\section*{Why does a L\"owdin charge change with the contraction when the Mulliken charge does not?}

\textbf{Question.} I have two contracted basis sets for nitrogen in N$_2$O. One is a general contraction, the other a segmented one, and both span the same functions. Should the Mulliken and L\"owdin charges on N agree between the two sets? I would also like to know which bounds the populations obey, and why six-component Cartesian d shells are said to make L\"owdin charges depend on the orientation of the molecule.

\bigskip

\textbf{Answer.} With equal spans the Mulliken charges agree, and the L\"owdin charges in general do not. L\"owdin populations have strict bounds, but their atomic sums depend on the metric chosen inside each atom. The seven problems below build this up and end with N$_2$O.

\textbf{Conventions.} All functions, coefficients and basis changes are real, so ``unitary'' means orthogonal. The basis functions $\chi_\mu$ are linearly independent, each belongs to one atom, and $S$ is their overlap matrix. The state is a closed-shell determinant with occupied coefficients $C$ and
\begin{equation}
P=2CC^\top,\qquad C^\top SC=1 .
\end{equation}
The Mulliken and L\"owdin populations of a function, and their atomic sums, are
\begin{equation}
n_\mu=(PS)_{\mu\mu},\quad \ell_\mu=(S^{1/2}PS^{1/2})_{\mu\mu},\quad
N_A=\sum_{\mu\in A}n_\mu,\quad L_A=\sum_{\mu\in A}\ell_\mu ,
\end{equation}
where $S^{1/2}$ is the positive definite root. An atomic charge, in units of $e$, is the nuclear charge number minus $N_A$ or $L_A$.

\subsection*{Problem 1. Bounds on L\"owdin populations}

Show that $0\le\ell_\mu\le2$.

\textbf{Solution.} Put $U=S^{1/2}C$. Then $U^\top U=C^\top SC=1$, so $\Pi=UU^\top$ is symmetric and satisfies $\Pi^2=\Pi$. The L\"owdin matrix is $S^{1/2}PS^{1/2}=2\Pi$. Reading the diagonal of $\Pi=\Pi^2$ gives
\begin{equation}
\Pi_{\mu\mu}=\sum_\nu\Pi_{\mu\nu}^2\ \ge\ \Pi_{\mu\mu}^2 .
\end{equation}
Hence $0\le\Pi_{\mu\mu}\le1$, and
\begin{equation}
0\le\ell_\mu\le2 .
\end{equation}
An atom with $m_A$ functions therefore has $0\le L_A\le2m_A$.

\subsection*{Problem 2. Bounds on Mulliken populations}

Find the corresponding interval for $n_\mu$.

\textbf{Solution.} Let $e_\mu$ be the unit column for function $\mu$, and set $a=S^{-1/2}e_\mu$ and $b=S^{1/2}e_\mu$. Since $P=2S^{-1/2}\Pi S^{-1/2}$,
\begin{equation}
n_\mu=2a^\top\Pi b=a^\top b+a^\top(2\Pi-1)b .
\end{equation}
Here $a^\top b=1$. The matrix $2\Pi-1$ is orthogonal, because its square is 1 and it is symmetric, so it preserves lengths. The Cauchy--Schwarz inequality then gives
\begin{equation}
1-\kappa_\mu\le n_\mu\le1+\kappa_\mu,\qquad
\kappa_\mu=|a||b|=\sqrt{(S^{-1})_{\mu\mu}S_{\mu\mu}} .
\end{equation}
The same inequality applied to $a^\top b=1$ shows $\kappa_\mu\ge1$. Equality needs $a$ parallel to $b$, that is, $Se_\mu$ parallel to $e_\mu$, which means that $\chi_\mu$ is orthogonal to every other function.

For $\kappa_\mu>1$ both ends are reached with one doubly occupied orbital: take $U$ as the single normalised column along $a/|a|+b/|b|$ for the upper end and along $a/|a|-b/|b|$ for the lower. A function that overlaps any other can thus have a negative Mulliken population, or one above 2.

For two normalised functions with overlap $s$, $\kappa=1/\sqrt{1-s^2}$. An orbital proportional to $\chi_1+x\chi_2$ has
\begin{equation}
n_1=\frac{2(1+sx)}{1+2sx+x^2} .
\end{equation}
At an assumed overlap $s=0.6$, $n_1$ runs from $-0.250$ to $2.25$ as $x$ varies, while $\ell_1$ stays within 0 and 2.

\subsection*{Problem 3. Changing the basis inside the atoms}

Replace the row of functions $\chi$ by $\chi'=\chi T$, where $T$ is non-singular and block diagonal with one block $T_A$ per atom. The state stays the same. What happens to $N_A$ and $L_A$?

\textbf{Solution.} The orbitals $\chi C=\chi'C'$ require $C'=T^{-1}C$. Therefore
\begin{equation}
S'=T^\top ST,\qquad P'=T^{-1}P(T^{-1})^\top,\qquad P'S'=T^{-1}(PS)T .
\end{equation}
Because $T$ is block diagonal, the diagonal block of atom $A$ is $T_A^{-1}(PS)_{AA}T_A$. Its trace gives
\begin{equation}
N_A'=N_A\qquad\text{for every non-singular }T_A .
\end{equation}
The individual $n_\mu$ may change, but their atomic sum does not.

For L\"owdin sums, first let every $T_A$ be orthogonal. Then $S'^{1/2}=T^\top S^{1/2}T$ and $P'=T^\top PT$, so $S'^{1/2}P'S'^{1/2}=T^\top(S^{1/2}PS^{1/2})T$. The trace over each atomic block is unchanged, and $L_A'=L_A$.

A change that is not orthogonal carries no such guarantee, and a rescaling suffices to show it. Let atoms $A$ and $B$ have one normalised function each, with overlap $s\neq0$, and let $\chi_B$ be doubly occupied. Replace $\chi_A$ by $t\chi_A$ with $t>0$. For a positive definite $2\times2$ matrix $G$ the Cayley--Hamilton theorem gives
\begin{equation}
G^{1/2}=\frac{G+\sqrt{\det G}\;1}{\sqrt{\mathrm{tr}\,G+2\sqrt{\det G}}} .
\end{equation}
The one nonzero element of $P'$ is $P'_{BB}=2$, so $L_A=2[(S'^{1/2})_{AB}]^2$, or
\begin{equation}
L_A=\frac{2t^2s^2}{1+t^2+2t\sqrt{1-s^2}} .
\end{equation}
Dividing numerator and denominator by $t^2$ shows that $L_A$ grows with $t$. The Mulliken value is $N_A=0$ for all $t$.

How far can rescaling $\chi_A$ alone move the population of atom $A$? The plot shows $L_A$ and $N_A$ against $t$, with $\chi_B$ doubly occupied and the overlap held at the assumed values $s=0.3$, $0.6$ and $0.9$. Each L\"owdin curve climbs from near zero and levels off towards $2s^2$, while the Mulliken population stays at zero.

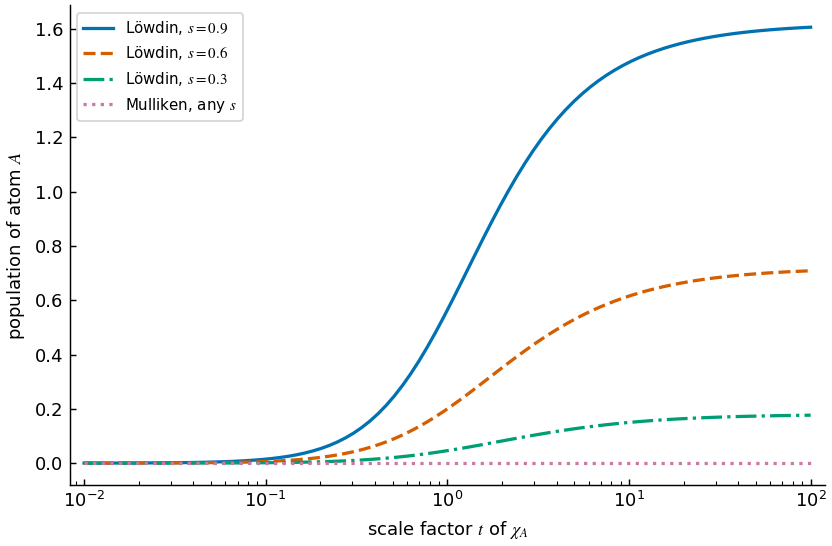

Orthogonality is sufficient but not necessary: a common factor, $T=\lambda1$ with $\lambda>0$, gives $S'^{1/2}=\lambda S^{1/2}$ and $P'=P/\lambda^2$, and leaves every $\ell_\mu$ as it was.

\subsection*{Problem 4. Rotating a Cartesian d shell}

Turn a molecule and its density by $45^\circ$ about $z$, while the axes that define the basis functions stay fixed. Is the resulting basis change orthogonal for six separately normalised Cartesian d functions?

\textbf{Solution.} The functions are $x^2,y^2,z^2,xy,xz,yz$ times one common radial Gaussian. With the exponential $e^{-ar^2}$, the ratio of the integrals of $x^2y^2$ and $x^4$ over $e^{-2ar^2}$ is $1/3$. Two consequences follow. The normalised functions $d_{xx},d_{yy},d_{zz}$ overlap pairwise by $1/3$, and the normalised $d_{xy}$ carries a prefactor $\sqrt3$ times that of $d_{xx}$.

The turned $d_{xx}$ contains $(x+y)^2/2=x^2/2+y^2/2+xy$, so
\begin{equation}
d_{xx}\ \to\ \tfrac12d_{xx}+\tfrac12d_{yy}+\tfrac1{\sqrt3}d_{xy} .
\end{equation}
The squares of these coefficients add up to $\tfrac14+\tfrac14+\tfrac13=\tfrac56$. A column of an orthogonal matrix has squared length 1, so this matrix is not orthogonal. It is non-singular, since the opposite rotation inverts it. By Problem 3 the Mulliken sums are rotationally invariant, and the L\"owdin sums have lost their guarantee.

The five real pure d functions are orthonormal and span a space closed under rotation. A rotation carries them into another orthonormal set of that space, so its matrix is orthogonal and the guarantee holds.

\subsection*{Problem 5. The orientation dependence itself}

Put the Cartesian shell on atom $A$ and one normalised s function, doubly occupied, on atom $B$. Find how $L_A$ depends on the bond direction $n$ in the $xy$ plane, to second order in the interatomic overlaps.

\textbf{Solution.} The functions $d_{xz}$ and $d_{yz}$ are odd in $z$ and decouple. Axial symmetry about $n$ fixes the form of the other overlaps with $B$:
\begin{equation}
\sigma_{ii}=u+vn_i^2,\qquad \sigma_{xy}=\sqrt3\,v\,n_xn_y .
\end{equation}
Let $D$ be the overlap matrix of $d_{xx},d_{yy},d_{zz},d_{xy}$. To first order the off-diagonal column $w$ of $S^{1/2}$ obeys $D^{1/2}w+w=\sigma$. With $P_{BB}=2$ as the one nonzero element,
\begin{equation}
L_A=2w^\top w=2\sigma^\top(1+D^{1/2})^{-2}\sigma .
\end{equation}
The eigenvalues of $D$ are $5/3$ for the combination $d_{xx}+d_{yy}+d_{zz}$, $2/3$ for the two combinations of these three functions orthogonal to it as coefficient vectors, and 1 for $d_{xy}$. The squared components of $\sigma$ in these eigenspaces are

\begin{center}
\begin{tabular}{lccc}
bond direction & $5/3$ & $2/3$ & $1$\\\hline
along $x$ & $(3u+v)^2/3$ & $2v^2/3$ & $0$\\
at $45^\circ$ & $(3u+v)^2/3$ & $v^2/6$ & $3v^2/4$
\end{tabular}
\end{center}

Inserting them and subtracting gives
\begin{equation}
L_A(45^\circ)-L_A(x)=v^2\left[\frac38-\frac1{(1+\sqrt{2/3})^2}\right] .
\end{equation}
The bracket equals $0.0719$. For $v\neq0$ and sufficiently weak overlap, the same molecule in the same state has two different L\"owdin charges in two orientations.

\subsection*{Problem 6. Orthogonalising each atomic block first}

Show that L\"owdin sums become invariant under every non-singular intra-atomic change if each atomic block is first orthogonalised symmetrically.

\textbf{Solution.} On atom $A$ use $\bar\chi_A=\chi_AS_{AA}^{-1/2}$ and then form the L\"owdin populations in the basis $\bar\chi$. Starting from $\chi_A'=\chi_AT_A$ instead, the block is $S_{AA}'=T_A^\top S_{AA}T_A$, and the two orthonormalised sets are related by
\begin{equation}
\bar\chi_A'=\bar\chi_AV_A,\qquad V_A=S_{AA}^{1/2}\,T_A\,S_{AA}'^{-1/2} .
\end{equation}
Then
\begin{equation}
V_A^\top V_A=S_{AA}'^{-1/2}\,T_A^\top S_{AA}T_A\,S_{AA}'^{-1/2}=1 .
\end{equation}
The remaining change is orthogonal, so Problem 3 makes $L_A$ invariant. A rotation of a Cartesian shell is one such change, so rotational invariance returns. Problem 1 applies in the basis $\bar\chi$, so the bounds 0 and 2 survive.

The example of Problem 5 confirms this. Orthogonalisation replaces $\sigma$ by $D^{-1/2}\sigma$ and $D$ by 1, and both bond directions give
\begin{equation}
L_A=\tfrac12\sigma^\top D^{-1}\sigma=\tfrac12\left[\tfrac15(3u+v)^2+v^2\right] .
\end{equation}

\subsection*{Problem 7. General and segmented contraction for N in N$_2$O}

Compare the two contractions in a model of the $\pi_x$ electrons of N$_2$O. The model is an assumed linear chain N$_t$--N$_c$--O with an assumed spacing of $2.2$ bohr between neighbours. Each atom carries three normalised $p_x$ Gaussians $g_0,g_1,g_2$, with $x$ perpendicular to the chain and exponents $\zeta_k=\zeta_0\beta^{-k}$. The assumed values are $\zeta_0=5.5$ bohr$^{-2}$ and $\beta=4.2$.

\textbf{Solution.} \emph{The two sets.} In the general contraction a primitive may enter several functions; in the segmented one it enters a single function. With assumed coefficients $c_0=0.2$, $c_1=0.5$, $c_2=0.5$ take
\begin{align}
\text{general:}\quad &\phi_1=(c_0g_0+c_1g_1+c_2g_2)/\nu_g, &&\phi_2=g_2,\\
\text{segmented:}\quad &\chi_1=(c_0g_0+c_1g_1)/\nu_s, &&\chi_2=g_2,
\end{align}
where $\nu_g$ and $\nu_s$ normalise the first functions. The sets are related by
\begin{equation}
(\phi_1,\phi_2)=(\chi_1,\chi_2)\,T_N,\qquad
T_N=\begin{pmatrix}\nu_s/\nu_g&0\\ c_2/\nu_g&1\end{pmatrix} .
\end{equation}
This $T_N$ is non-singular, so the spans agree. Its columns have the scalar product $c_2/\nu_g\neq0$, so it is not orthogonal. The overlap of the two functions on one N atom is $0.822$ in the general set and $0.479$ in the segmented set.

\emph{The state.} Under a basis change the Fock matrix becomes $F'=T^\top FT$, and $FC=SC\varepsilon$ turns into $F'C'=S'C'\varepsilon$ with $C'=T^{-1}C$. A Hartree--Fock solution in one set is therefore a solution in the other, with the same density. Here the density is assumed rather than solved for: two doubly occupied $\pi_x$ orbitals span the columns of
\begin{equation}
W^\top=\begin{pmatrix}1&0&2&0&2&0\\3&1&0&0&-3&-1\end{pmatrix}
\end{equation}
in the general basis, ordered $\phi_1,\phi_2$ on N$_t$, N$_c$ and O. Orthonormalising these columns gives
\begin{equation}
P=2W(W^\top SW)^{-1}W^\top .
\end{equation}

\emph{The overlaps.} Two primitives on centres a distance $R$ apart have
\begin{equation}
\langle g_i|g_j\rangle=\left[\frac{2}{\beta^{(i-j)/2}+\beta^{(j-i)/2}}\right]^{5/2}
\exp\left[-\frac{\zeta_0R^2}{\beta^i+\beta^j}\right] .
\end{equation}

\emph{The populations.} Both N atoms change from the general to the segmented set, while O keeps the general one. The $\pi_x$ populations are

\begin{center}
\begin{tabular}{lccc}
 & N$_t$ & N$_c$ & O\\\hline
Mulliken, general & 1.527 & 0.949 & 1.524\\
Mulliken, segmented & 1.527 & 0.949 & 1.524\\
L\"owdin, general & 1.521 & 0.951 & 1.527\\
L\"owdin, segmented & 1.520 & 0.922 & 1.558\\
L\"owdin, blocks first, general & 1.524 & 0.952 & 1.524\\
L\"owdin, blocks first, segmented & 1.524 & 0.952 & 1.524
\end{tabular}
\end{center}

Each row adds up to the four $\pi_x$ electrons. The Mulliken rows coincide, as Problem 3 requires. The two plain L\"owdin rows differ although the density is the same function of position. Orthogonalising the atomic blocks first makes the L\"owdin rows coincide, as Problem 6 requires.

\emph{The charge.} Let the $\pi_y$ electrons have the same density matrix and the same change of contraction, and leave the $\sigma$ functions alone. Reflection symmetry decouples the three sets, so going from general to segmented shifts the L\"owdin charge on N$_t$ by
\begin{equation}
\Delta q=-2\left(L^{\mathrm{seg}}-L^{\mathrm{gen}}\right)=0.003
\end{equation}
in units of $e$. The Mulliken charge shifts by zero.

\emph{The condition on the spans.} The alternative segmentation $\{g_0,\;c_1g_1+c_2g_2\}$ uses the same three primitives but spans another space. The functions $\phi_1$, $\phi_2$ and $g_0$ have the coefficient determinant
\begin{equation}
\det\begin{pmatrix}c_0&0&1\\c_1&0&0\\c_2&1&0\end{pmatrix}=c_1\neq0
\end{equation}
up to the factor $1/\nu_g$, so $g_0$ lies outside the span of the general set. No matrix $T_N$ then connects the two sets, and the invariance of Problem 3 does not cover the comparison, for Mulliken charges or for L\"owdin charges. Agreement of the Mulliken charges is guaranteed when the two contractions span the same space on each atom and describe the same state.